# Angular correlations of randomly oriented particles: Kam's theorem

## Premises

**Student:** Every molecule in a gas points its own way, and every pulse meets new molecules. If I average the diffraction patterns, I get rings. How can anything beyond a radial profile survive?

**Lecturer:** Multiply the intensities at two pixels of the same pattern first, and average afterwards. The two pixels see the same molecules in the same orientations, so their values are correlated. We will derive what that correlation contains from five premises.

1. The particles are identical, rigid and of finite size. The pulse is so short that a particle neither turns nor changes while it is lit.
2. A monochromatic plane wave is scattered once and elastically by a real electron density $\rho(\mathbf r)$. With $\mathbf q=\mathbf k_{\rm out}-\mathbf k_{\rm in}$, the amplitude of one particle is $A(\mathbf q)=\int\rho(\mathbf r)e^{-i\mathbf q\cdot\mathbf r}d^3r$, and its intensity is $I=|A|^2$.
3. Orientations are uniformly distributed over all rotations, and are independent from particle to particle and from pulse to pulse.
4. The intensities of different particles add.
5. Every pulse has the same fluence and lights the same number $N$ of particles. Each pixel samples one $\mathbf q$ and counts photons with Poisson statistics, without background.

**Student:** I object to the fourth. In a coherent pulse it is the amplitudes that add.

**Lecturer:** They do, and the squared sum contains cross terms with the phase $\mathbf q\cdot(\mathbf r_1-\mathbf r_2)$, where $\mathbf r_1$ and $\mathbf r_2$ are the positions of two particles. Premise 4 takes the particles to be so far apart that this phase runs through many cycles across a pixel, and it sets the pixel average of the cross terms to zero. Premise 5 takes the same pixel to be narrow compared with the inverse size of one particle. These two conditions together are what "dilute" means here.

## One particle in a random orientation

**Lecturer:** Fix a reference orientation and expand the intensity on each sphere of radius $q$. I use real spherical harmonics, normalised by $\int Y_{lm}Y_{l'm'}\,d\Omega=\delta_{ll'}\delta_{mm'}$, and a hat marks a unit vector:

$$I(\mathbf q)=\sum_{l=0}^{\infty}\sum_{m=-l}^{l}I_{lm}(q)\,Y_{lm}(\hat{\mathbf q}),\qquad I_{lm}(q)=\int I(\mathbf q)\,Y_{lm}(\hat{\mathbf q})\,d\Omega .\tag{1}$$

The coefficients are real. A particle of finite size has a smooth $I$, so the series converges uniformly and may be averaged term by term. A real density gives $A(-\mathbf q)=A^*(\mathbf q)$ and hence Friedel's law, $I(-\mathbf q)=I(\mathbf q)$. Since $Y_{lm}$ has parity $(-1)^l$, all coefficients with odd $l$ vanish.

**Student:** Why harmonics? I still don't know which way the particle points.

**Lecturer:** Because a rotation does not mix different values of $l$. A particle turned by $R$ has the density $\rho(R^{-1}\mathbf r)$. Substituting $\mathbf r=R\mathbf r'$ in the amplitude shows that its intensity is $I(R^{-1}\mathbf q)$. The harmonics transform as

$$Y_{lm}(R^{-1}\hat{\mathbf q})=\sum_{n=-l}^{l}Y_{ln}(\hat{\mathbf q})\,D^l_{nm}(R),$$

where $D^l(R)$ is the Wigner matrix in the real basis. It is orthogonal, because a rotation preserves the integrals that define orthonormality. Therefore

$$I(R^{-1}\mathbf q)=\sum_{l,m,n}I_{lm}(q)\,D^l_{nm}(R)\,Y_{ln}(\hat{\mathbf q}).\tag{2}$$

The structure sits in the first factor, the unknown orientation in the second and the pixel in the third.

Write $\langle\cdots\rangle$ for the average. The matrices $D^l$ form irreducible representations of the rotation group, inequivalent for different $l$. For the uniform distribution of premise 3, Schur's orthogonality theorem then gives

$$\big\langle D^l_{nm}\,D^{l'}_{n'm'}\big\rangle=\frac{\delta_{ll'}\,\delta_{nn'}\,\delta_{mm'}}{2l+1}.\tag{3}$$

Put $l'=0$, for which $D^0=1$. Then (3) says that every $D^l$ with $l>0$ averages to zero. With $Y_{00}=1/\sqrt{4\pi}$, the mean of (2) is

$$\bar I(q)=\frac{I_{00}(q)}{\sqrt{4\pi}}.\tag{4}$$

**Student:** Those are my rings. Everything with $l>0$ has gone.

**Lecturer:** It has gone from an average that is linear in $D^l$. Now take one that is quadratic. Define the correlation

$$C=\big\langle I(R^{-1}\mathbf q)\,I(R^{-1}\mathbf q')\big\rangle ,$$

with the same $R$ in both factors, and insert (2) twice:

$$C=\sum_{l,m,n}\;\sum_{l',m',n'}I_{lm}(q)\,I_{l'm'}(q')\,Y_{ln}(\hat{\mathbf q})\,Y_{l'n'}(\hat{\mathbf q}')\,\big\langle D^l_{nm}D^{l'}_{n'm'}\big\rangle .$$

Equation (3) removes the three primed sums, and the remaining sums over $m$ and $n$ separate:

$$C=\sum_l\frac{1}{2l+1}\Big[\sum_m I_{lm}(q)I_{lm}(q')\Big]\Big[\sum_n Y_{ln}(\hat{\mathbf q})Y_{ln}(\hat{\mathbf q}')\Big].$$

By the addition theorem, the last bracket is $(2l+1)P_l(\cos\psi)/4\pi$, where $P_l$ is the Legendre polynomial and $\psi$ is the angle between $\mathbf q$ and $\mathbf q'$. The factors $2l+1$ cancel, which leaves Kam's theorem:

$$\boxed{\,C(q,q',\psi)=\frac{1}{4\pi}\sum_l B_l(q,q')\,P_l(\cos\psi),\qquad B_l(q,q')=\sum_{m=-l}^{l}I_{lm}(q)\,I_{lm}(q')\,}\tag{5}$$

**Student:** If I use complex harmonics, shouldn't there be a conjugate?

**Lecturer:** Yes, then $B_l=\sum_m I_{lm}(q)I^*_{lm}(q')$. The two bases are related by a unitary matrix for each $l$, and this preserves the inner product, so $B_l$ has the same value.

**Student:** I'd like to see the $4\pi$ survive a test.

**Lecturer:** Take $I=\hat q_z^2=\tfrac13+\tfrac23P_2(\hat q_z)$ on one sphere. Since $P_l(\hat q_z)=\sqrt{4\pi/(2l+1)}\,Y_{l0}$, we have $B_0=4\pi/9$ and $B_2=16\pi/45$. Equation (5) gives $C=(1+2\cos^2\psi)/15$. At $\psi=0$ this is $1/5$, which is the average of $\hat q_z^4$ over the sphere, as it must be.

To recover the $B_l$ from $C$, multiply (5) by $P_l$ and use $\int_{-1}^1P_lP_{l'}\,du=2\delta_{ll'}/(2l+1)$:

$$B_l(q,q')=2\pi(2l+1)\int_{-1}^{1}C(q,q',\psi)\,P_l(\cos\psi)\,d(\cos\psi).\tag{6}$$

## What the detector reaches

**Student:** So $\psi$ is the angle between my two pixels, measured around the beam?

**Lecturer:** No, it is an angle in reciprocal space. Let the beam of wavelength $\lambda$ run along $z$, and let a pixel have scattering angle $2\theta$ and azimuth $\phi$. Then

$$\mathbf q=\frac{2\pi}{\lambda}\big(\sin2\theta\cos\phi,\ \sin2\theta\sin\phi,\ \cos2\theta-1\big).$$

The double-angle formulas give $q=(4\pi/\lambda)\sin\theta$ and $\hat{\mathbf q}=(\cos\theta\cos\phi,\ \cos\theta\sin\phi,\ -\sin\theta)$. The scalar product of two such unit vectors is

$$\cos\psi=\sin\theta\sin\theta'+\cos\theta\cos\theta'\cos\Delta\phi .\tag{7}$$

Thus $\psi$ tends to the azimuthal separation $\Delta\phi$ as both scattering angles tend to zero.

**Student:** Then (6) asks for data I don't have. As $\Delta\phi$ runs from $0$ to $\pi$, your $\psi$ runs from $|\theta-\theta'|$ to $\pi-\theta-\theta'$.

**Lecturer:** Correct. But the odd $l$ are absent, so $C$ has the same value at $\psi$ and at $\pi-\psi$. On a single ring with $\theta\le\pi/4$, the measured range includes $0\le\psi\le\pi/2$, and this symmetry supplies the rest.

For two different rings a gap remains, and we add a premise: the expansion (1) is cut at some $l=L$. Then $C$ is a polynomial of degree at most $L$ in $\cos\psi$. Its values at $L+1$ distinct angles fix it, and with it every $B_l$ up to $L$.

## What the correlation determines

**Student:** Suppose I have all the $B_l$. Do I have the intensity?

**Lecturer:** You have it up to one orthogonal matrix for each $l$. Choose radii $q_1,\dots,q_K$, and let $F_l$ be the real $K\times(2l+1)$ matrix with entries $I_{lm}(q_i)$. The values $B_l(q_i,q_j)$ form the matrix

$$B_l=F_lF_l^{\mathsf T}.\tag{8}$$

It holds the scalar products of the rows of $F_l$, so it is symmetric, positive semidefinite and of rank at most $2l+1$. Take its eigenvectors with nonzero eigenvalues, multiply each by the square root of its eigenvalue, and use them as columns. After padding with zero columns to a width of $2l+1$, you have one solution of (8).

If $F_l$ is a solution and $O_l$ is an orthogonal matrix of order $2l+1$, then $F_lO_l$ is another, because $O_lO_l^{\mathsf T}=1$.

**Student:** That shows that at least so much is lost. It could be more.

**Lecturer:** Then let $G_l$ be any second solution. Call the rows of the two matrices $\mathbf f_i$ and $\mathbf g_i$. For any real numbers $t_i$,

$$\Big|\sum_i t_i\mathbf f_i\Big|^2=\sum_{i,j}t_it_j\,B_l(q_i,q_j)=\Big|\sum_i t_i\mathbf g_i\Big|^2 .$$

A combination of the $\mathbf f_i$ therefore vanishes if and only if the same combination of the $\mathbf g_i$ does. So $\mathbf f_i\mapsto\mathbf g_i$ defines a linear map between the two spans, and it preserves lengths. The spans have equal dimension, and so do their orthogonal complements. Extend the map by sending an orthonormal basis of one complement to an orthonormal basis of the other. The extended map is orthogonal, which proves

$$G_l=F_lO_l .\tag{9}$$

One and the same $O_l$ serves all radii. This is what the correlations between different rings provide: with $B_l(q,q)$ alone, each row could be turned separately.

**Student:** Isn't $O_l$ just the arbitrary orientation of the reference particle?

**Lecturer:** Turning the reference particle is a special case, in which three angles fix all the $O_l$ together. Equation (9) allows an independent choice for each $l$, with $l(2l+1)$ continuous parameters in each matrix.

For a counterexample on one sphere, take $1+\tfrac12P_2(\hat q_z)$ and $1-\tfrac12P_2(\hat q_z)$. Both are positive, they differ by $O_2=-1$, and both give $C=1+P_2(\cos\psi)/20$. Their maxima are $3/2$ and $5/4$, so no rotation carries one into the other. Choosing between them requires information beyond $C$.

## Many particles and counted photons

**Student:** All this was for one particle. With $N$ of them, most products pair one molecule with an unrelated one. Surely they bury the signal.

**Lecturer:** They contribute to both the mean and the noise, so we calculate both. A particle in orientation $R$ sends on average $\varepsilon I(R^{-1}\mathbf q)$ photons into a pixel. For circularly polarised X-rays, Thomson's cross-section gives

$$\varepsilon=\Phi\,r_e^2\,\Delta\Omega\;\frac{1+\cos^22\theta}{2},\tag{10}$$

where $\Phi$ is the number of photons per area in a pulse, $r_e$ the classical electron radius and $\Delta\Omega$ the solid angle of the pixel. Primes will mark a second, distinct pixel.

A sum of independent Poisson variables is a Poisson variable. By premises 4 and 5, we may therefore write each pixel's count as a sum of $N$ counts, one for each particle. Let $x_\nu$ and $y_\nu$ be the counts of particle $\nu$ in the two pixels, less their means $\varepsilon\bar I$ and $\varepsilon'\bar I'$. I take these means as known. By premise 3, the pairs $(x_\nu,y_\nu)$ are independent and identically distributed.

Averages now include the counting statistics. Abbreviate $I=I(R^{-1}\mathbf q)$ and $\delta I=I-\bar I$. At a fixed orientation, $x$ and $y$ are independent, $x$ has the mean $\varepsilon\,\delta I$, and $x^2$ has the mean $\varepsilon I+\varepsilon^2\delta I^2$, because a Poisson variance equals its mean. Averaging over orientations gives

$$c\equiv\langle xy\rangle=\varepsilon\varepsilon'\,\Delta C,\qquad v\equiv\langle x^2\rangle=\varepsilon\bar I+\varepsilon^2\langle\delta I^2\rangle ,$$

$$\langle x^2y^2\rangle=\big\langle(\varepsilon I+\varepsilon^2\delta I^2)(\varepsilon'I'+\varepsilon'^2\delta I'^2)\big\rangle ,\tag{11}$$

and likewise $v'=\langle y^2\rangle$. Here $\Delta C=C-\bar I\bar I'$. By (4), $\bar I\bar I'=B_0/4\pi$, so

$$\Delta C=\frac1{4\pi}\sum_{l>0}B_l(q,q')\,P_l(\cos\psi).\tag{12}$$

From each pattern, form the product of the two mean-subtracted counts,

$$Z=\Big(\sum_\nu x_\nu\Big)\Big(\sum_\mu y_\mu\Big).$$

A term with $\nu\ne\mu$ is a product of independent factors of zero mean, so it averages to zero. The $N$ terms with $\nu=\mu$ leave

$$\langle Z\rangle=Nc=N\varepsilon\varepsilon'\,\Delta C.\tag{13}$$

The unrelated pairs have dropped out. The covariance of the counts gives the single-particle $B_l$ for $l>0$, and the mean pattern gives $B_0$.

**Student:** Then the signal grows as $N$, and I should fill the beam with molecules.

**Lecturer:** Look at the variance first. The square $Z^2$ is a sum of terms $x_\nu x_{\nu'}y_\mu y_{\mu'}$. Any term in which some particle index occurs just once averages to zero. Three kinds remain:

- All four indices agree. There are $N$ such terms, each with mean $\langle x^2y^2\rangle$.
- The two $x$ belong to one particle and the two $y$ to another. There are $N(N-1)$ such terms, each with mean $vv'$.
- Each of two different particles supplies one $x$ and one $y$. There are $2N(N-1)$ such terms, each with mean $c^2$.

Add them and subtract $\langle Z\rangle^2=N^2c^2$:

$$\operatorname{Var}Z=N^2(vv'+c^2)+N\kappa,\qquad \kappa=\langle x^2y^2\rangle-vv'-2c^2 .\tag{14}$$

Averaging $M$ independent patterns keeps the mean and divides the variance by $M$. The signal-to-noise ratio of one pixel pair, defined as the magnitude of the mean over the standard deviation, is then

$$\boxed{\,\mathrm{SNR}=\sqrt M\,\frac{|c|}{\sqrt{vv'+c^2+\kappa/N}}\,}\tag{15}$$

For $N\gg|\kappa|/(vv'+c^2)$, signal and noise both grow in proportion to $N$. The particle number cancels, and the ratio grows as $\sqrt M$.

**Student:** Even when I am short of photons? More molecules give more photons.

**Lecturer:** Even then. Keep the lowest order in $\varepsilon$ and $\varepsilon'$ in (11). This gives $vv'=\varepsilon\varepsilon'\bar I\bar I'$ and $\langle x^2y^2\rangle=\varepsilon\varepsilon'C$, while $c^2$ is of higher order. Hence $\kappa=\varepsilon\varepsilon'\Delta C$, and

$$\mathrm{SNR}\simeq\sqrt{M\varepsilon\varepsilon'}\;\frac{|\Delta C|}{\sqrt{\bar I\bar I'+\Delta C/N}} .\tag{16}$$

The signal (13) comes from pairs of photons scattered by the same molecule and grows as $N$. By (14), the variance of the mean-subtracted product $Z$ grows as $N^2$ at large $N$, so the noise also grows as $N$. Raising the fluence does help: (16) is proportional to $\Phi$.

That gain has a limit. The Cauchy–Schwarz inequality gives $c^2\le vv'$, so the large-$N$ value of (15) cannot exceed $\sqrt{M/2}$ at any fluence.

## A numerical illustration: a model of SF₆

**Student:** Show me the sizes for a dilute gas in femtosecond pulses.

**Lecturer:** Model SF₆ as a rigid octahedron of point scatterers. Assume scattering factors independent of $q$, with $f_S$ = 16 at the centre and $f_F$ = 9 at each of the six vertices, and assume a bond length $d$ = 1.6 Å. The numbers that follow belong to this model. With the bonds along the axes,

$$A(\mathbf q)=f_S+2f_F\,(\cos q_xd+\cos q_yd+\cos q_zd).$$

Squaring gives $I=\sum_p w_p\,e^{i\mathbf q\cdot\mathbf s_p}$, a sum over the interatomic vectors $\mathbf s_p$:

| Vectors | Number | Length | Weight $w_p$ |
|---|---|---|---|
| zero | 1 | $0$ | $f_S^2+6f_F^2$ |
| S–F, along the axes | 6 | $d$ | $2f_Sf_F$ |
| opposite F–F, along the axes | 6 | $2d$ | $f_F^2$ |
| adjacent F–F, along the face diagonals | 12 | $\sqrt2\,d$ | $2f_F^2$ |

The plane-wave expansion, with spherical Bessel functions $j_l$, gives

$$I_{lm}(q)=4\pi i^l\sum_p w_p\,j_l(qs_p)\,Y_{lm}(\hat{\mathbf s}_p).$$

Insert this in (5) and use the addition theorem again. For even $l>0$ the zero vector drops out, since $j_l(0)=0$, and

$$\frac{B_l(q,q')}{4\pi}=(2l+1)\sum_{p,p'}w_pw_{p'}\,j_l(qs_p)\,j_l(q's_{p'})\,P_l(\hat{\mathbf s}_p\cdot\hat{\mathbf s}_{p'}).$$

Collect the radial factors of the axial and the diagonal directions as

$$a_l=2f_Sf_F\,j_l(qd)+f_F^2\,j_l(2qd),\qquad b_l=2f_F^2\,j_l(\sqrt2\,qd).$$

Now count the cosines. An axial direction makes the cosine $\pm1$ with two axial directions and $0$ with four. It makes $\pm1/\sqrt2$ with eight diagonals and $0$ with four. A diagonal makes $\pm1$ with two diagonals, $\pm1/2$ with eight and $0$ with two. With primes marking values at $q'$,

$$\frac{B_l}{4\pi}=(2l+1)\big[T^{aa}_l\,a_la_l'+T^{ab}_l\,(a_lb_l'+b_la_l')+T^{bb}_l\,b_lb_l'\big],\tag{17}$$

$$T^{aa}_l=12+24P_l(0),\qquad T^{ab}_l=48P_l(1/\sqrt2)+24P_l(0),$$

$$T^{bb}_l=24+96P_l(1/2)+24P_l(0).$$

The $l=0$ term gives the mean intensity, $\bar I=f_S^2+6f_F^2+6a_0+12b_0$.

**Student:** For $l=2$ all three $T$ vanish. Have we lost something?

**Lecturer:** The octahedral intensity has no $l=2$ part, so its anisotropy starts at $l=4$. There the three sums are $21$, $-21/2$ and $21/4$, and the square bracket in (17) factorises into $21\,(a_4-b_4/2)(a_4'-b_4'/2)$. The matrix $B_4$ thus has rank one. It gives the radial function $a_4-b_4/2$ up to a sign, while $O_4$ leaves open which combination of the nine harmonics that function multiplies.

Take $\lambda$ = 1 Å and a single ring with $q=q'$ = 2.5 Å⁻¹, which lies at a scattering angle $2\theta$ of 23.0°. Choose two pixels with $\psi=\pi/2$. Equation (7) then requires $\cos\Delta\phi=-\tan^2\theta$, so they are 92.4° apart in azimuth. The mean intensity is $\bar I$ = 273.7, and (17) gives:

| $l$ | $B_l/4\pi$ | Contribution $B_lP_l(0)/4\pi$ to $\Delta C$ |
|---|---|---|
| 4 | 8.60 × 10⁴ | 3.23 × 10⁴ |
| 6 | 3.13 × 10⁴ | −9800 |
| 8 | 2.46 × 10⁴ | 6720 |
| 10 | 266 | −65.4 |

Summing (12) through $l=20$ gives $\Delta C$ = 2.912 × 10⁴, so $C=\bar I^2+\Delta C$ = 1.0404 × 10⁵. Integrating the product of the two intensities directly over orientations, without harmonics, gives 1.0404 × 10⁵. The relative correlation $\Delta C/\bar I^2$ is 0.389.

The relative correlation at every angle $\psi$ follows from (12), and is plotted for the same ring, $q=q'$ = 2.5 Å⁻¹, together with its first two partial sums. The $l=4$ term sets the overall shape, and the higher terms narrow the peak at $\psi=0$ and raise it from 1.15 to 1.90. The ring reaches only as far as $\psi=\pi-2\theta$, or 157°, but the symmetry about $\psi=\pi/2$ supplies the rest.

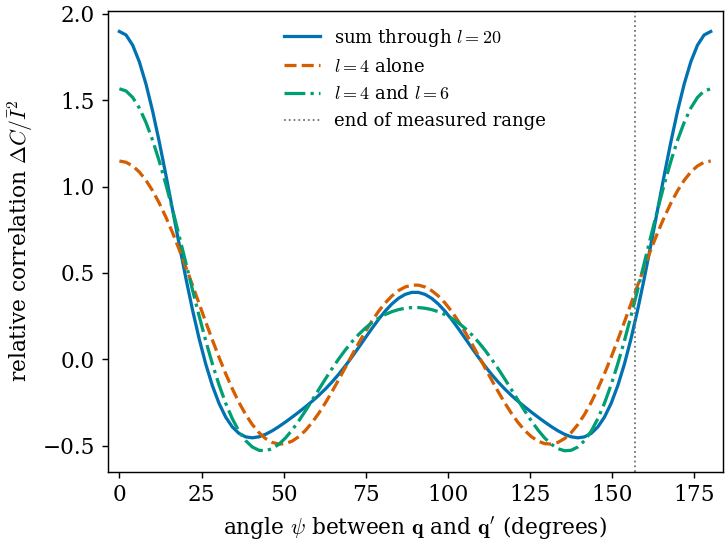

**Student:** And how many patterns does it take to see it?

**Lecturer:** Take a fluence of 10²⁰ photons per cm² and pixels of 10⁻⁴ sr. Equation (10) gives $\varepsilon$ = 7.34 × 10⁻¹⁰. Since $I\le(f_S+6f_F)^2$, a molecule in any orientation sends on average at most 3.60 × 10⁻⁶ photons into a pixel, so we use the weak-exposure form (16). A signal-to-noise ratio of one for this single pixel pair requires

$$M=\frac{\bar I^2+\Delta C/N}{\varepsilon^2\,\Delta C^2}.$$

With one molecule in each pulse, that is 2.28 × 10¹⁴ patterns. With 1000 molecules it is 1.64 × 10¹⁴. However many molecules you add, the requirement falls from its one-molecule value by no more than the factor $1+\Delta C/\bar I^2$ = 1.39. Raising the fluence by a factor of 10, with the same 1000 molecules and the same premises, brings it down to 1.64 × 10¹² patterns.